# Angular strain of a Ge₂O₂ ring on dehydroxylated GeO₂

Two Ge atoms share one oxygen bridge, and each carries one OH group. When the two OH groups combine and H₂O leaves, the remaining oxygen becomes a second bridge between the same two Ge atoms. The four atoms Ge, O, Ge, O then form a closed ring. This guide calculates what it costs to bend the ring's angles into place.

Cover the text below each **Predict** prompt until you have an answer of your own.

## The model and its conventions

Write the ring as M₂X₂, with M = Ge and X = O. It is a planar rhombus with four interior angles:

- $\alpha$ is the angle M–X–M, which occurs at both oxygen corners.
- $\beta$ is the angle X–M–X, which occurs at both germanium corners.

Their ideal values are $\alpha_0$ and $\beta_0$. Each corner contributes a harmonic energy $\tfrac{k}{2}(\text{angle}-\text{ideal})^2$, with $k=k_X$ at oxygen and $k=k_M$ at germanium. The strain $E$ is the sum over the four interior corners. Bond stretching and all angles outside the ring are left out, and the zero of energy is the state in which all four corners have their ideal angles.

The model's parameters are assumed, so the energies below belong to the model:

| Parameter | Assumed value |
|---|---|
| $\alpha_0$ (Ge–O–Ge) | 130° |
| $\beta_0$ (O–Ge–O) | 110° |
| $k_X$ (at O) | 1 eV/rad² |
| $k_M$ (at Ge) | 4 eV/rad² |

Two abbreviations measure how far each corner is closed from its ideal angle:

$$u=\alpha_0-\alpha,\qquad v=\beta_0-\beta .$$

**Predict:** the ring has two corners of each kind. What happens to the factor $\tfrac12$ in the energy?

It cancels, because each term occurs twice:

$$E=2\cdot\frac{k_X}{2}u^2+2\cdot\frac{k_M}{2}v^2=k_Xu^2+k_Mv^2 .$$

## A wrong attempt

> **This attempt is wrong. One of its lines contains an error, and its final energy must not be used.**
>
> **Line 1.** The angles of a planar quadrilateral add up to a full turn, so $\alpha+\beta$ is a half turn, 180°.
>
> **Line 2.** The ideal angles exceed this sum by 130° + 110° − 180° = 60°. The closings must therefore satisfy $u+v$ = 60°.
>
> **Line 3.** At the energy minimum the restoring torques balance, $k_Xu=k_Mv$. With the assumed constants this gives $u$ = 48° and $v$ = 12°.
>
> **Line 4.** The strain is $E=k_Xu^2+k_Mv^2$ = 1 × (48)² + 4 × (12)² = 2880 eV.
>
> **Wrong result: $E$ = 2880 eV.**

**Predict:** which line would you distrust, and how could you show that the result is impossible without repeating the calculation?

## The symptom

The model sets a ceiling on its own strain. Suppose for the moment that the relaxed energy has the form

$$E=K\Delta^2,\qquad K=\frac{k_Mk_X}{k_M+k_X},\qquad \Delta=\alpha_0+\beta_0-\pi ,$$

which is derived below. Each ideal angle is greater than zero and at most $\pi$. Hence $\Delta$ lies between $-\pi$ and $\pi$, and

$$E\le K\pi^2 .$$

For the assumed constants the ceiling is 7.90 eV. The attempt's 2880 eV lies above it, so no choice of ideal angles could produce that result with these force constants.

The units give a second symptom. Line 4 multiplies eV/rad² by the square of a number of degrees. The product has the unit eV·deg²/rad², which is not eV until the degrees have been converted.

**Predict:** would checking the relaxed angles have exposed the error?

No. Line 3 uses the ratio of the two force constants and a sum of angles. Both sides of each equation are linear in the angles, so a common change of angular unit cancels. The closings of line 3 are correct in degrees, and a check of the geometry passes.

## The faulty line

**Line 4 is the faulty line.** It inserts angles in degrees beside force constants per square radian.

Let $N$ be the number of degrees in one radian, which is 180 divided by $\pi$, or 57.296. The line should use $u/N$ and $v/N$ when $u$ and $v$ are numbers of degrees:

$$E=k_X\left(\frac{u}{N}\right)^2+k_M\left(\frac{v}{N}\right)^2 .$$

Lines 1 to 3 can stand as they are.

## The mended derivation

From here on, every angle in a formula is in radians. Degrees appear in the text as a way of quoting a finished angle.

### Step 1: close the ring

A diagonal cuts the planar rhombus into two triangles. Each triangle has the angle sum $\pi$, so

$$2\alpha+2\beta=2\pi\quad\Longrightarrow\quad \alpha+\beta=\pi .$$

Subtract this from $\alpha_0+\beta_0$:

$$u+v=\alpha_0+\beta_0-\pi=\Delta .$$

The quantity $\Delta$ is the angular mismatch. For the assumed ideal angles it is 60°, or 1.047 rad.

**Predict:** the energy has two variables, $u$ and $v$. How many are free?

One is free, since $v=\Delta-u$.

### Step 2: minimise the energy

Insert $v=\Delta-u$ and complete the square:

$$E(u)=k_Xu^2+k_M(\Delta-u)^2$$

$$E(u)=(k_M+k_X)\left(u-\frac{k_M\Delta}{k_M+k_X}\right)^2+\frac{k_Mk_X}{k_M+k_X}\,\Delta^2 .$$

The force constants are positive, so the first term is never negative. It vanishes at

$$u=\frac{k_M\Delta}{k_M+k_X},\qquad v=\frac{k_X\Delta}{k_M+k_X}.$$

The second term is then the relaxed strain:

$$\boxed{E=\frac{k_Mk_X}{k_M+k_X}\,(\alpha_0+\beta_0-\pi)^2}$$

The relaxed oxygen angle can also be written as

$$\alpha=\frac{k_X\alpha_0+k_M(\pi-\beta_0)}{k_M+k_X}.$$

This is a weighted mean of $\alpha_0$ and $\pi-\beta_0$. When both ideal angles lie strictly between $0$ and $\pi$, so does the mean, and the minimum is a real rhombus.

### Step 3: insert the numbers

**Predict:** germanium has the stiffer corner in this model. Which corner closes more?

The oxygen corner does, since $u/v=k_M/k_X$. The relaxed angles are

- Ge–O–Ge: $\alpha$ = 130° − 48° = 82°
- O–Ge–O: $\beta$ = 110° − 12° = 98°

The combined constant is $K$ = 0.800 eV/rad². With $\Delta$ = 1.047 rad, the strain is

**$E$ = 0.877 eV per ring.**

This lies below the ceiling of 7.90 eV.

### Step 4: test the minimum with a square

A square ring has $\alpha=\beta=\pi/2$ and satisfies the closure condition. It is an allowed trial shape, so its energy cannot be lower than the relaxed energy.

**Predict:** by how much should the square lie above the minimum?

The completed square gives the answer directly:

$$E_{\text{square}}-E=(k_M+k_X)\left(\frac{\pi}{2}-\alpha\right)^2 ,$$

where $\alpha$ is the relaxed angle. Evaluating the four corner energies of the square gives 0.975 eV. The difference from the relaxed strain is 0.0975 eV, in agreement with the formula.

### Step 5: see where the energy sits

The two oxygen corners together hold $k_Xu^2$. Divide this by $E$:

$$\frac{k_Xu^2}{E}=\frac{k_M}{k_M+k_X}.$$

The softer kind of corner therefore holds the larger part of the strain. In the model ring, the oxygen corners hold the fraction 0.800 and the germanium corners hold the fraction 0.200.

The oxygen corners hold more energy than the germanium corners at the minimum of the total, $\alpha$ = 82°, whereas the two shares are equal in the square ring at 90°. The curves show both shares and their sum for a planar rhombus as $\alpha$ varies and $\beta=\pi-\alpha$ follows. The ideal angles stay at 130° for Ge–O–Ge and 110° for O–Ge–O, and the force constants at $k_X$ = 1 eV/rad² and $k_M$ = 4 eV/rad².

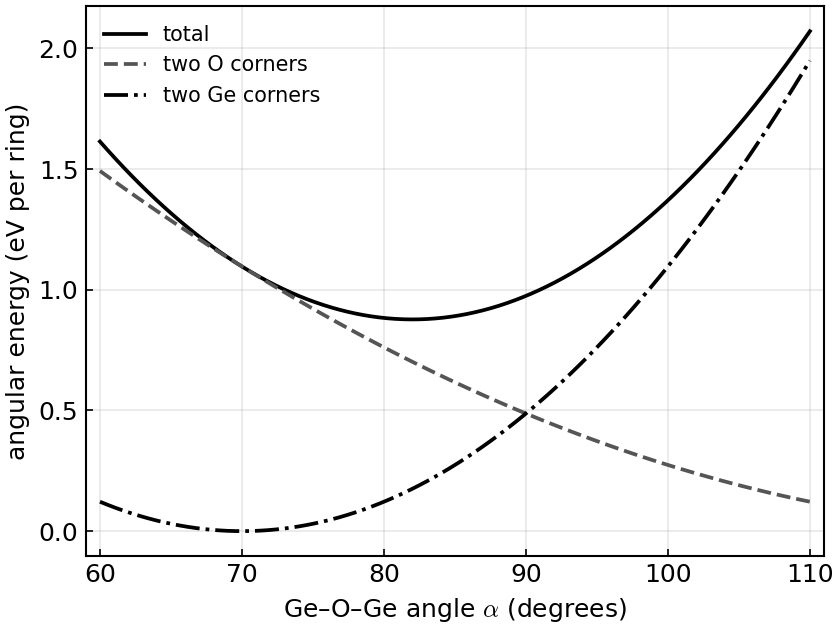

**Predict:** what remains of the strain if the germanium corners become perfectly rigid?

For $k_M\to\infty$ the combined constant $K$ tends to $k_X$, and $E\to k_X\Delta^2$. The oxygen corners then take up the whole mismatch.

### Step 6: release the rhombus

The derivation assumed equal opposite angles. Now let the four corners of a planar ring close by independent amounts $w_i$, with side lengths that adjust at no cost. The angle sum requires

$$w_1+w_2+w_3+w_4=2\Delta .$$

At the minimum all four corners carry the same torque $\tau$, so that $w_i=\tau/k_i$. Corners of the same kind therefore close equally. Summing over two corners of each kind gives

$$\tau\left(\frac{2}{k_M}+\frac{2}{k_X}\right)=2\Delta\quad\Longrightarrow\quad\tau=K\Delta .$$

The energy is

$$E=\frac12\sum_i k_iw_i^2=\frac{\tau}{2}\sum_i w_i=\tau\Delta=K\Delta^2 .$$

The freedom to distort does not lower the strain, and the boxed result is recovered.

## The size of the error

**Predict:** line 4 left out the conversion factor $N$. Is the energy wrong by $N$ or by $N^2$?

The energy is quadratic in the angles, so it is wrong by $N^2$. A torque is linear in the angles and would be wrong by $N$. The relaxed angles are unaffected.

| Quantity | Correct units | Degree numbers left in | Factor |
|---|---|---|---|
| Relaxed Ge–O–Ge angle | 82° | 82° | 1 |
| Torque at each corner, $K\Delta$ | 0.838 eV/rad | 48 (labelled eV/rad) | 57.3 |
| Strain of the ring | 0.877 eV | 2880 (labelled eV) | 3283 |

For the model Ge₂O₂ ring the slip overstates the strain by 2880 eV. The factor $N^2$ contains neither the force constants nor the ideal angles, so the same slip multiplies every nonzero strain in this model by the same amount.

The error carries over to the reaction with water. Suppose that H₂O opens the ring and the four former ring corners reach their ideal angles. The angular energy falls from $E$ to zero, so this part of the reaction energy is $-E$. The correct contribution is −0.877 eV, while the slip would give −2880 eV.

## Practice

### 1. Convert the constants instead

Keep the mismatch in degrees, but convert $K$ to eV/deg². Do you divide or multiply by $N^2$?

**Answer.** One degree is $1/N$ radian, so you divide. The converted constant is 2.44 × 10⁻⁴ eV/deg². Multiplied by the square of 60, it gives 0.877 eV, the same strain as before.

### 2. Change an ideal angle

Raise the assumed ideal Ge–O–Ge angle from 130° to 140° and keep the other parameters. First estimate the change from the slope, then calculate it in full.

**Answer.** The slope is

$$\frac{\partial E}{\partial\alpha_0}=2\Delta\,K ,$$

in eV/rad. This time a single factor $N$ converts it, to 0.0292 eV per degree. The linear estimate of the increase is 0.292 eV. The full formula gives a strain of 1.19 eV, an increase of 0.317 eV. The difference between the two increases is the quadratic term $K(\delta\alpha_0)^2$, where $\delta\alpha_0$ is the change of the ideal angle in radians.

### 3. Fold the ring

Keep the four sides equal to $s$, but fold the ring out of its plane. Can folding lower the angular strain when $\Delta>0$?

**Answer.** Let $z$ be the distance between the midpoints of the two diagonals. With half-diagonals $m$ and $n$, each side obeys $s^2=m^2+n^2+z^2$. The half-angles at the corners satisfy

$$\sin^2\frac{\alpha}{2}+\sin^2\frac{\beta}{2}=\frac{m^2+n^2}{s^2}=1-\frac{z^2}{s^2}.$$

For $z>0$ the sum is less than 1. Then $\sin(\beta/2)<\cos(\alpha/2)$, and hence $\alpha+\beta<\pi$. Write $\alpha+\beta=\pi-\delta$ with $\delta>0$. The closings must now add up to $\Delta+\delta$, and the same minimisation gives at least

$$K(\Delta+\delta)^2>K\Delta^2 .$$

Folding raises the angular strain. In this model, the ring with $\Delta>0$ has its lowest energy when it is flat.